Dear colleague,

Without gauge noise and a fixed profile, the expected sample variance of your thirteen germanium readings from one SiGe wafer is fixed by the displacements between the sites and by the semivariogram of the composition. In words, the expected sample variance is the semivariogram averaged over all pairs of different sites. Below I prove this in two ways, separate the assumptions of the two proofs, and work through a model of your site plan.

CONVENTIONS AND RESULT

Let Z(r) be the germanium fraction at position r on the wafer. The symbol E means an average over the ensemble of wafers that the process can produce. The n ≥ 2 sites r₁, …, rₙ are different points, fixed before any reading is taken, and Zᵢ = Z(rᵢ). The site mean and the sample variance are

  Z̄ = (1/n) Σᵢ Zᵢ,
  s² = [1/(n − 1)] Σᵢ (Zᵢ − Z̄)².

The field is intrinsically stationary: for every displacement h, the increment Z(r + h) − Z(r) has mean zero and a finite variance that depends on h but not on r. Half of that variance is the semivariogram γ(h):

  E[(Z(r + h) − Z(r))²] = 2γ(h).

I write γᵢⱼ = γ(rᵢ − rⱼ). Hence γᵢⱼ = γⱼᵢ and γᵢᵢ = 0. The claim is

  E[s²] = γ̄, where γ̄ = [2/(n(n − 1))] Σ_{i<j} γᵢⱼ.   (A)

The sum takes each unordered pair once, and there are n(n − 1)/2 of them.

Suppose in addition that all sites share one finite variance σ² > 0. Intrinsic stationarity already gives them equal means, so

  2γᵢⱼ = Var(Zᵢ) + Var(Zⱼ) − 2 Cov(Zᵢ, Zⱼ) = 2σ²(1 − ρᵢⱼ),

where ρᵢⱼ is the correlation coefficient of the two sites. Averaging over the pairs turns (A) into

  E[s²] = σ²(1 − ρ̄),   (B)

with ρ̄ the mean of ρᵢⱼ over the same pairs.

FIRST DERIVATION: DIFFERENCES OF PAIRS

This route rewrites the sample variance of a single wafer before any average is taken. Let dᵢ = Zᵢ − Z̄. By the definition of the mean, Σᵢ dᵢ = 0. The site mean cancels in a difference, so Zᵢ − Zⱼ = dᵢ − dⱼ. Now sum the squared differences over all ordered pairs, letting i and j each run from 1 to n:

  Σᵢ Σⱼ (Zᵢ − Zⱼ)² = Σᵢ Σⱼ (dᵢ² + dⱼ² − 2dᵢdⱼ)
          = n Σᵢ dᵢ² + n Σⱼ dⱼ² − 2(Σᵢ dᵢ)(Σⱼ dⱼ)
          = 2n Σᵢ dᵢ²
          = 2n(n − 1)s².

The terms with i = j vanish, and every other pair occurs twice on the left. Dividing by two gives

  Σ_{i<j} (Zᵢ − Zⱼ)² = n(n − 1)s².   (C)

This is an algebraic identity for any n numbers. Take the expectation of both sides. The sum is finite, so the expectation acts on each term, and each squared difference contributes 2γᵢⱼ:

  2 Σ_{i<j} γᵢⱼ = n(n − 1)E[s²].

Division by n(n − 1) gives (A).

SECOND DERIVATION: AN ANCHORED COVARIANCE MATRIX

This route treats the readings as a vector and removes their mean with a projection. An intrinsically stationary field need not have a finite variance at a point, so I first refer every site to site 1:

  wᵢ = Zᵢ − Z₁.

Each wᵢ is an increment, with mean zero and finite variance. Let K be the covariance matrix of these increments, Kᵢⱼ = E[wᵢwⱼ]. From

  wᵢwⱼ = ½[wᵢ² + wⱼ² − (wᵢ − wⱼ)²]

and wᵢ − wⱼ = Zᵢ − Zⱼ it follows that

  Kᵢⱼ = γᵢ₁ + γⱼ₁ − γᵢⱼ.

Let u be the column of n ones, g the column with entries γᵢ₁, and Γ the matrix with entries γᵢⱼ. Then

  K = g uᵀ + u gᵀ − Γ.

Next define P = I − u uᵀ/n. Since uᵀu = n, this matrix obeys Pu = 0, Pᵀ = P and P² = P. Applied to the column Z of readings, it subtracts the site mean from each entry. Because Z = w + Z₁u and Pu = 0, we have PZ = Pw. The sum of squared residuals is therefore

  (n − 1)s² = (Pw)ᵀ(Pw) = wᵀPw = tr(P w wᵀ).

The expectation replaces w wᵀ by K:

  (n − 1)E[s²] = tr(PK)
        = tr(P g uᵀ) + tr(P u gᵀ) − tr(PΓ).

The first trace equals uᵀPg, which is zero because uᵀP = (Pu)ᵀ = 0. The second is zero because Pu = 0. The choice of anchor has thus dropped out, and what remains is

  (n − 1)E[s²] = −tr(Γ) + uᵀΓu/n.

The diagonal of Γ is zero, so tr(Γ) = 0. The quantity uᵀΓu is the sum of all entries of Γ, which is 2 Σ_{i<j} γᵢⱼ. Hence

  E[s²] = [2/(n(n − 1))] Σ_{i<j} γᵢⱼ,

which is (A) again, reached without identity (C).

WHAT EACH ROUTE ASSUMES

The first route needs a finite mean square for each difference Zᵢ − Zⱼ. Identity (C) itself needs no probability at all. Stationarity enters when the mean square is written as 2γ(rᵢ − rⱼ), a function of the displacement.

The second route needs finite expectations of the products wᵢwⱼ. These follow from the same finite mean squares, since |wᵢwⱼ| ≤ ½(wᵢ² + wⱼ²). The zero mean of the increments makes K a covariance matrix. Stationarity again lets its entries be written through γ of the displacements.

Neither route uses a Gaussian distribution, independent sites, a regular site plan or an isotropic semivariogram. Form (B) needs the further premise of one finite variance shared by the sites. Both routes use the divisor n − 1 in s². With divisor n, the expected value is (n − 1)γ̄/n, which is the average of γᵢⱼ over all n² ordered pairs, the zero self-pairs included.

A CHECK BY DIRECT AVERAGING

Take a wave of composition with a random phase,

  Z(r) = m + √2 σ cos(k·r + φ),

with φ uniform between 0 and 2π. Its variance is σ², and its correlation at displacement h is cos(k·h). Place three sites along k, a quarter of a wavelength apart. Apart from m and the factor √2 σ, the readings are cos φ, −sin φ and −cos φ. Their mean is −(sin φ)/3, so

  s² = 2σ² · ½[2cos²φ + sin²φ − (sin²φ)/3]
    = 2σ²[cos²φ + (sin²φ)/3].

The phase average of cos²φ and of sin²φ is ½, which gives E[s²] = 4σ²/3. From (B), the pair correlations are 0, 0 and −1, so ρ̄ = −1/3 and E[s²] = 4σ²/3 as well. Negative correlation lifts the expected sample variance above σ².

YOUR THIRTEEN SITES

Consider a site plan with one site at the centre, four on a ring of radius a at quarter turns, and eight on a ring of radius 2a at eighth turns. The four inner sites lie on the same rays as four of the outer ones. I take a = 70 mm, so the outer ring has radius 140 mm. The law of cosines gives the distances of all 78 pairs:

  distance / a    number of pairs
  1          8
  √2          4
  √(5 − 2√2)     8
  4 sin(π/8)      8
  2          10
  √5          8
  √(5 + 2√2)     8
  2√2         8
  3          4
  4 sin(3π/8)     8
  4          4

For the composition I use a model with an exponential correlation,

  γ(h) = σ²[1 − exp(−|h|/ℓ)],

with an assumed standard deviation σ = 0.2 percentage points of germanium and an assumed correlation length ℓ = 100 mm. This is an admissible model in the plane: the Fourier transform of the covariance is 2πσ²ℓ²/(1 + k²ℓ²)^(3/2), which is positive, and Bochner's theorem then makes it the covariance of a stationary field.

Weighting exp(−|h|/ℓ) by the numbers of pairs gives ρ̄ = 0.240. By (B), the expected sample variance is 0.760 σ², and its square root is 0.174 percentage points. I quote the root of the expected variance, which is a different quantity from the expected value of s.

Now shrink the plan to half its size and leave the process unchanged. The mean correlation rises to 0.471, and the root of the expected variance falls to 0.146 percentage points. The wafers are the same in both cases. The change comes from the site plan, so, for the random field alone, the expected sample variances from different plans agree after each has been divided by its own 1 − ρ̄.

A FIELD WITHOUT A COMMON VARIANCE

Form (A) also covers composition that wanders without a finite sill. Let γ(h) = σ²|h|/ℓ, with the same two constants, where σ² now sets a slope and is no longer the variance at a point. Lévy's Brownian field in the plane has a semivariogram of this form. A common finite variance v over the whole plane would force γ ≤ 2v, by the Cauchy–Schwarz inequality, and the linear law exceeds any such bound at large distance. The linear law therefore allows no common finite variance over the whole plane, but (A) needs none and gives

  E[s²] = σ² h̄/ℓ,

with h̄ the mean distance between sites. For the plan above, h̄ = 160 mm, and the root of the expected variance is 0.253 percentage points. This is larger than the value for the exponential model, as it must be, because 1 − exp(−t) < t for every t > 0.

WHERE THE REST OF THE VARIANCE GOES

Return to the exponential model, with common mean m and variance σ². The missing part ρ̄σ² has not disappeared. For each wafer,

  Σᵢ (Zᵢ − m)² = Σᵢ (Zᵢ − Z̄)² + n(Z̄ − m)²,

because the cross term contains Σᵢ (Zᵢ − Z̄) = 0. The expectation is

  nσ² = (n − 1)E[s²] + n Var(Z̄).

Inserting (B) gives

  Var(Z̄) = σ²[1 + (n − 1)ρ̄]/n.

Correlation thus moves variance from the spread within wafers to the spread between wafer means. Since Var(Z̄) cannot be negative, ρ̄ ≥ −1/(n − 1), and (B) then gives the bound E[s²] ≤ nσ²/(n − 1).

In the model, the wafer mean has a standard deviation of 0.109 percentage points. The estimate for independent sites, √(E[s²]/n), would give 0.0483. In terms of variance, the true value is larger by the factor

  [1 + (n − 1)ρ̄]/(1 − ρ̄) = 5.12.

An error bar for the wafer mean computed as s/√n therefore understates the variation between wafers in this model.

The correlation length ℓ is varied in the plot, with the thirteen sites at a = 70 mm and σ = 0.2 percentage points held fixed; the vertical line marks the assumed ℓ = 100 mm. As ℓ grows, the root of the expected variance within wafers falls while the standard deviation of the wafer mean rises. The estimate for independent sites agrees with the latter only at short ℓ, and falls away from it as ℓ increases.

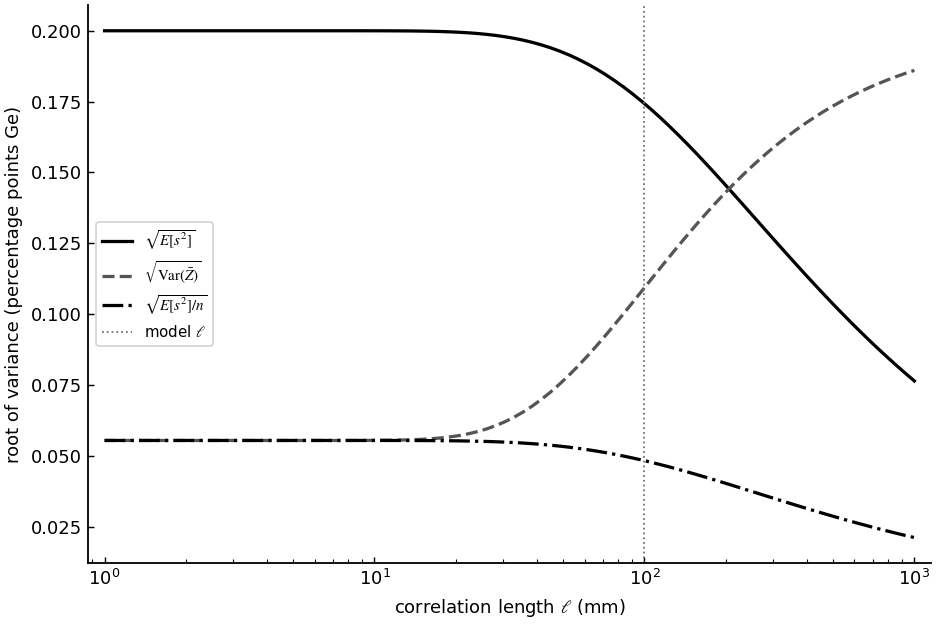

GAUGE NOISE AND A FIXED PROFILE

Your readings contain two further terms. Write

  Yᵢ = μᵢ + Zᵢ + eᵢ,

where μᵢ is a fixed profile, the same on every wafer, and eᵢ is gauge noise. Let the noise have mean zero and variance τ², and let it be uncorrelated between sites and with the increments of Z. For i ≠ j the cross terms then average to zero:

  E[(Yᵢ − Yⱼ)²] = (μᵢ − μⱼ)² + 2γᵢⱼ + 2τ².

Identity (C) applies to the readings Yᵢ and also to the fixed numbers μᵢ. Summing over pairs gives

  E[s_Y²] = s_μ² + γ̄ + τ²,   (D)

where s_μ² is the sample variance of the profile over the sites, with divisor n − 1.

For a parabolic profile that rises by δ from the centre to the outer ring, μᵢ equals 0 at the centre, δ/4 at the four inner sites and δ at the eight outer sites, up to a constant that cancels. The sum of these values is 9δ, and the sum of their squares is (8 + 1/4)δ². Hence

  s_μ² = [8 + 1/4 − 9²/13]δ²/12 = 0.168 δ².

With an assumed δ = 0.3 and an assumed τ = 0.05 percentage points, the profile contributes a root variance of 0.123 percentage points. Together with the exponential field and the noise, the root of E[s_Y²] becomes 0.219 percentage points.

To recover the variance of the random field, solve (D) with γ̄ = σ²(1 − ρ̄). For ρ̄ < 1,

  σ² = (E[s_Y²] − s_μ² − τ²)/(1 − ρ̄).

Suppose that s_μ², τ² and ρ̄ are known and that your wafers follow the same statistical law. The average of s_Y² over the wafers has the expectation E[s_Y²], so putting that average into the last formula gives an unbiased estimate of σ². The order of the steps matters: subtract the profile and the noise first, then divide by 1 − ρ̄, because the correlation of the field reduces neither of those two terms.